# Saturation current of a MOSFET with the Caughey–Thomas n = 2 velocity law

## Model and conventions

An n-channel MOSFET has width $W$ and channel length $L$. The coordinate $x$ runs from the source at $x=0$ to the drain at $x=L$. The channel potential $V(x)$ is measured from the source, so $V(0)=0$ and $V(L)=V_d$. The symbol $E=dV/dx>0$ denotes the magnitude of the lateral field, $Q_i$ the magnitude of the electron charge per unit area, and $I_d>0$ the current from drain to source.

The premises are:

1. The velocity follows the local field with constant low-field mobility $\mu$ and saturation velocity $v_{sat}$:

$$v=\frac{\mu E}{\sqrt{1+(E/E_c)^2}},\qquad E_c=\frac{v_{sat}}{\mu}.$$

2. The charge obeys the gradual-channel relation

$$Q_i(V)=C_{ox}(V_{gt}-mV),\qquad V_{gt}=V_{gs}-V_t>0,$$

with constant gate capacitance per area $C_{ox}$ and constant body factor $m$.

3. The current is pure drift and is the same at each $x$: $I_d=WQ_iv$.

The saturation current $I_{dsat}$ is defined as the least upper bound of $I_d$ over the drain voltages for which these equations have a solution with finite field throughout the channel. The drain voltage at which this bound is approached is $V_{dsat}$. For $V_d>V_{dsat}$ the current is held at $I_{dsat}$ by convention, and the region that takes up the excess voltage is assigned zero length.

## The result

With a parameter $z>0$,

$$I_{dsat}=\frac{WC_{ox}v_{sat}V_{gt}}{\cosh z},\qquad V_{dsat}=\frac{V_{gt}}{m}\left(1-\frac{1}{\cosh z}\right),$$

$$V_{gt}\left(\sinh z-\frac{z}{\cosh z}\right)=2mE_cL.$$

The last equation fixes $z$ uniquely. Let $g(z)=\sinh z-z/\cosh z$. Then $g(0)=0$, $g$ grows without bound, and

$$g'(z)=\cosh z-\frac1{\cosh z}+\frac{z\sinh z}{\cosh^2z}>0\qquad(z>0),$$

because $\cosh z>1$. Each positive value of $2mE_cL/V_{gt}$ therefore belongs to one $z$.

The parameter has a direct meaning. At the source $Q_i=C_{ox}V_{gt}$, so $I_{dsat}=WC_{ox}V_{gt}\,v(0)$, and comparison with the result gives $v(0)/v_{sat}=1/\cosh z$.

## Derivation 1: integration over the channel potential

**Step 1: solve the velocity law for the field.** Define

$$q=\frac{I_d}{Wv_{sat}},$$

the charge density that would carry $I_d$ at the saturation velocity. A finite field gives $v<v_{sat}$, hence $Q_i>q$. Since $\mu E=v_{sat}E/E_c$, current continuity reads

$$q\sqrt{1+(E/E_c)^2}=Q_i\frac{E}{E_c}.$$

Squaring and collecting the terms in $E$ gives

$$E=\frac{E_c\,q}{\sqrt{Q_i^2-q^2}}.$$

**Step 2: integrate along the channel.** With $E=dV/dx$,

$$q\,E_c\,dx=\sqrt{Q_i^2-q^2}\;dV.$$

Multiply by $W\mu$ and use $W\mu E_cq=Wv_{sat}q=I_d$. Integration from source to drain gives

$$I_dL=W\mu\int_0^{V_d}\sqrt{Q_i^2-\left(\frac{I_d}{Wv_{sat}}\right)^2}\;dV.$$

This equation determines $I_d$ implicitly, since the current appears on both sides.

**Step 3: find where the current stops rising.** Differentiate with respect to $V_d$ at fixed $V_{gt}$. The upper limit contributes the integrand at the drain, and the current inside the root contributes through $dq/dV_d=(dI_d/dV_d)/(Wv_{sat})$. Collecting the terms in $dI_d/dV_d$,

$$\frac{dI_d}{dV_d}\left[L+\frac1{E_c}\int_0^{V_d}\frac{q\,dV}{\sqrt{Q_i^2-q^2}}\right]=W\mu\sqrt{Q_i(V_d)^2-q^2}.$$

The bracket is positive. The current therefore rises as long as $Q_i(V_d)>q$, and its slope tends to zero as $Q_i(V_d)\to q$.

This point is reached. As $V_d$ grows from zero, $Q_i(V_d)$ falls from $C_{ox}V_{gt}$ towards zero at $V_d=V_{gt}/m$, while $q$ grows from zero. The two meet at some $V_{dsat}<V_{gt}/m$. Call the common value $q_s$.

No finite-field solution exists at a larger drain voltage. Such a solution would need $q<Q_i(V_d)<q_s$. The right side of the integral equation would then have a larger integrand and a longer range than at $V_{dsat}$, while the left side would be smaller. This is a contradiction, so $I_{dsat}=Wv_{sat}q_s$.

**Step 4: evaluate the integral at saturation.** Substitute $Q_i=q_s\cosh u$. The drain, where $Q_i=q_s$, has $u=0$. The source has $u=z$, with

$$\cosh z=\frac{C_{ox}V_{gt}}{q_s}.$$

Since $dQ_i=-mC_{ox}\,dV$, the potential element is $dV=-(q_s/mC_{ox})\sinh u\,du$, and

$$\int_0^{V_{dsat}}\sqrt{Q_i^2-q_s^2}\,dV=\frac{q_s^2}{mC_{ox}}\int_0^z\sinh^2u\,du=\frac{q_s^2}{2mC_{ox}}(\sinh z\cosh z-z).$$

**Step 5: assemble.** Insert this and $I_{dsat}=Wv_{sat}q_s$ into the integral equation and divide by $W\mu q_s$:

$$E_cL=\frac{q_s}{2mC_{ox}}(\sinh z\cosh z-z).$$

Replacing $q_s$ by $C_{ox}V_{gt}/\cosh z$ yields

$$2mE_cL=V_{gt}\left(\sinh z-\frac z{\cosh z}\right).$$

The current follows from $I_{dsat}=Wv_{sat}q_s$. The drain condition $C_{ox}(V_{gt}-mV_{dsat})=C_{ox}V_{gt}/\cosh z$ gives the stated $V_{dsat}$.

## Derivation 2: a sharp upper bound on the current

This route bounds the current with a trial function and then shows that the lowest ceiling can be approached. It does not use the slope of the output characteristic.

**Step 1: put the velocity law in hyperbolic form.** Write the field as $E=E_c\sinh a$ with $a>0$. Then $v=v_{sat}\tanh a$. With $q=I_d/(Wv_{sat})$ as before, continuity becomes

$$Q_i\sinh a=q\cosh a.$$

**Step 2: derive an inequality.** Let $u(V)\ge0$ be any trial function for which the integrals below are finite. Continuity gives

$$\sinh a\,(Q_i\cosh u-q\sinh u)=q(\cosh a\cosh u-\sinh a\sinh u)=q\cosh(a-u)\ge q.$$

Multiply by $E_c$, recall $E_c\sinh a=dV/dx$, and integrate over the channel:

$$\int_0^{V_d}(Q_i\cosh u-q\sinh u)\,dV\ge qE_cL.$$

Solved for the current, this is

$$I_d\le\frac{W\mu\displaystyle\int_0^{V_d}Q_i\cosh u\,dV}{L+\dfrac1{E_c}\displaystyle\int_0^{V_d}\sinh u\,dV}.$$

Equality holds when $u=a$ along the channel.

**Step 3: choose the trial function.** For a constant $p$ with $0<p<C_{ox}V_{gt}$, minimise $Q_i\cosh u-p\sinh u$ at each $V$. The stationary point is

$$\tanh u=\frac p{Q_i},\qquad \cosh u=\frac{Q_i}{\sqrt{Q_i^2-p^2}},\qquad \sinh u=\frac p{\sqrt{Q_i^2-p^2}},$$

and the minimum value is $\sqrt{Q_i^2-p^2}$. This trial function is defined up to the potential $V_p$ at which $Q_i(V_p)=p$.

Set $p=C_{ox}V_{gt}/\cosh z$ and $Q_i=p\cosh y$. The two integrals up to $V_p$ are

$$N=\int_0^{V_p}Q_i\cosh u\,dV=\frac{p^2}{mC_{ox}}\int_0^z\cosh^2y\,dy=\frac{p^2}{2mC_{ox}}(\sinh z\cosh z+z),$$

$$D=\int_0^{V_p}\sinh u\,dV=\frac{p}{mC_{ox}}\int_0^zdy=\frac{pz}{mC_{ox}}.$$

**Step 4: fix $p$.** Require equality in the integrated inequality for $q=p$ and $V_d=V_p$, that is $N-pD=pE_cL$. Division by $p$ gives

$$E_cL=\frac{p}{2mC_{ox}}(\sinh z\cosh z+z)-\frac{pz}{mC_{ox}}=\frac{p}{2mC_{ox}}(\sinh z\cosh z-z).$$

With $p=C_{ox}V_{gt}/\cosh z$ this becomes $2mE_cL=V_{gt}(\sinh z-z/\cosh z)$.

**Step 5: show that no drain voltage gives more than $Wv_{sat}p$.** Consider first $V_d\le V_p$. Define

$$S=\int_0^{V_d}\sinh u\,dV,\qquad T=\int_{V_d}^{V_p}\sqrt{Q_i^2-p^2}\,dV\ge0.$$

The choice of $p$ implies

$$\int_0^{V_d}(Q_i\cosh u-p\sinh u)\,dV=pE_cL-T.$$

Adding $(p-q)S$ to both sides turns the left side into the integral of Step 2. That inequality then reads $pE_cL-T+(p-q)S\ge qE_cL$, or

$$(p-q)(E_cL+S)\ge T\ge0.$$

Hence $q\le p$. For $V_d>V_p$, a finite-field solution would have $v<v_{sat}$ at the drain and thus $q<Q_i(V_d)<p$. In both cases $I_d\le Wv_{sat}p$.

**Step 6: show that the bound is approached.** Take any $q$ with $0<q<p$ and build the profile $\tanh a=q/Q_i$ from the source. Equality in Step 2, with $u=a$, gives the distance from the source to the point $Q_i=q$ as

$$\ell(q)=\frac{V_{gt}}{2mE_c}\,g(z_q),\qquad \cosh z_q=\frac{C_{ox}V_{gt}}{q}.$$

Since $q<p$ implies $z_q>z$ and $g$ increases, $\ell(q)>\ell(p)=L$. The profile reaches $x=L$ while $Q_i>q$, so its field is finite over the whole channel. Each current below $Wv_{sat}p$ is thus attainable, and $I_{dsat}=Wv_{sat}p$. As $q\to p$, the drain potential tends by continuity to $V_p$, so

$$V_{dsat}=V_p=\frac{V_{gt}}m\left(1-\frac1{\cosh z}\right).$$

## What each route assumes

Both routes use the three premises: the local velocity law with constant $\mu$ and $v_{sat}$, the linear charge relation with constant $C_{ox}$ and $m$, and a pure drift current that is conserved along $x$. They differ in how these premises enter.

| Item | Derivation 1 | Derivation 2 |
|---|---|---|
| Velocity law | Solved for $E$ at given current | Written as $v=v_{sat}\tanh a$ |
| Saturation | Zero slope of $I_d(V_d)$ | Least upper bound of $I_d$ |
| Smoothness | $I_d$ differentiable in $V_d$ below saturation | No derivative of $I_d$ needed |
| Auxiliary condition | $Q_i(V)$ falls with $V$ | $Q_i(V)$ falls with $V$; $u\ge0$ with finite integrals |
| Linear charge relation | Closed integral in Step 4 | Closed integrals $N$ and $D$ in Step 3 |

The inequality of Step 2 in Derivation 2 does not use the linear form of $Q_i(V)$. It therefore holds for any positive, integrable charge relation under premises 1 and 3.

## A closed bound below saturation

A constant trial function $u=b$ gives

$$I_d\le\frac{W\mu C_{ox}\left(V_{gt}-\tfrac12mV_d\right)V_d\cosh b}{L+(V_d/E_c)\sinh b}.$$

Setting the derivative with respect to $b$ to zero yields $\sinh b=V_d/(E_cL)$, the mean field in units of $E_c$. The bound becomes

$$I_d\le\frac{W}{L}\,\frac{\mu C_{ox}\left(V_{gt}-\tfrac12mV_d\right)V_d}{\sqrt{1+\left(V_d/E_cL\right)^2}}.$$

Inserting the mean field into the velocity law thus overestimates the current of this model. The inequality is strict for $V_d>0$, because $\tanh a=q/Q_i$ varies along the channel and cannot match a constant $b$.

## Limits

Divide $I_{dsat}$ by the constant-mobility value $W\mu C_{ox}V_{gt}^2/(2mL)$ and eliminate $L$ with the equation for $z$:

$$r=\frac{2mL\,I_{dsat}}{W\mu C_{ox}V_{gt}^2}=\tanh z-\frac{z}{\cosh^2z}.$$

- For $E_cL/V_{gt}\to\infty$, $z\to\infty$ and $r\to1$. The current approaches the constant-mobility square law.
- For $E_cL/V_{gt}\to0$, $z\to0$ and $g(z)/z^3\to2/3$. The current approaches $WC_{ox}v_{sat}V_{gt}$, which is linear in the gate overdrive and independent of $L$.

## Worked example: a silicon channel of 0.25 µm class

Take $L=$ 0.25 µm, $\mu=$ 350 cm²/(V s) and $v_{sat}=$ 8 × 10⁶ cm/s. The critical field is $E_c=$ 2.29 × 10⁴ V/cm, and $E_cL=$ 0.571 V.

The model device has an assumed body factor $m=$ 1.2, an assumed gate-oxide thickness of 5 nm and an assumed relative oxide permittivity of 4. Its gate capacitance is $C_{ox}=\varepsilon_0\varepsilon_{ox}/t_{ox}$. For each overdrive, solve $g(z)=2mE_cL/V_{gt}$ for $z$ and insert it into the result. The current per width is in A/m, and 1 A/m equals 1 µA/µm.

| $V_{gt}$ (V) | $z$ | $v(0)/v_{sat}$ | $V_{dsat}$ (V) | $I_{dsat}/W$ (A/m) | $r$ |
|---|---|---|---|---|---|
| 0.5 | 1.91 | 0.290 | 0.296 | 82.2 | 0.796 |
| 1 | 1.45 | 0.444 | 0.463 | 252 | 0.609 |
| 2 | 1.11 | 0.597 | 0.672 | 676 | 0.409 |

A larger overdrive lowers $z$. The source velocity moves closer to $v_{sat}$, and the current falls further below the constant-mobility value.

For the last row, the mean-field bound evaluated at $V_d=V_{dsat}$ gives 689 A/m. It lies above the saturation current, as the inequality requires. These currents and voltages belong to the model device, since they rest on the assumed $m$ and oxide parameters.

The saturation current per width, $I_{dsat}/W$, is plotted against channel length for $V_{gt}=$ 2 V, with $\mu$, $v_{sat}$, $m$ and $C_{ox}$ held at the values of the example. It approaches the constant-mobility square law in long channels and levels off towards $C_{ox}v_{sat}V_{gt}$ in short ones, staying below both. The two limiting lines cross at $L=$ 0.365 µm, where the full result lies well below either.

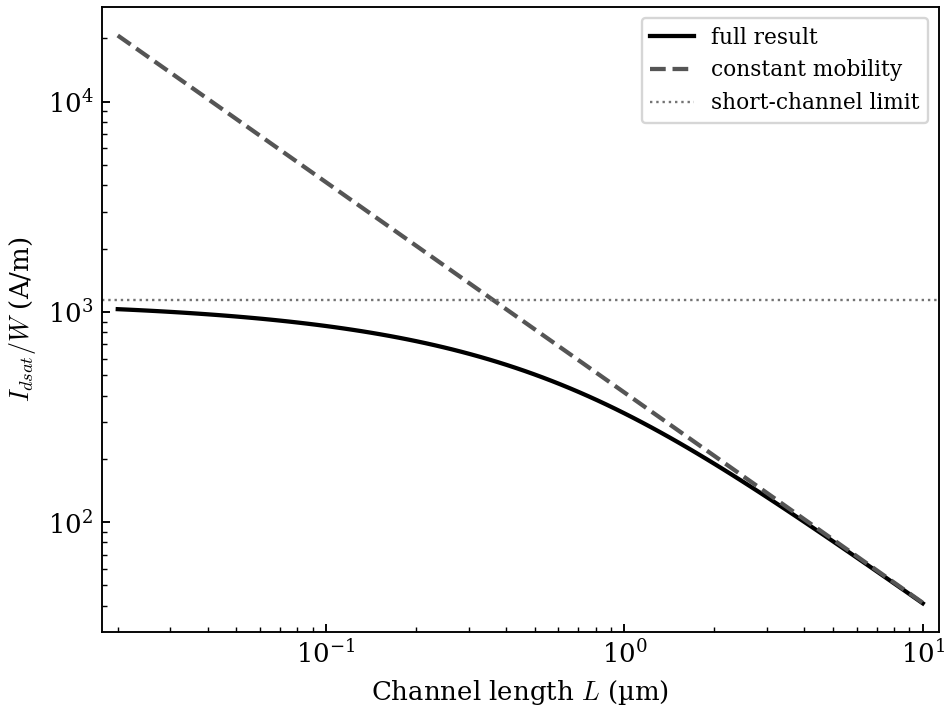

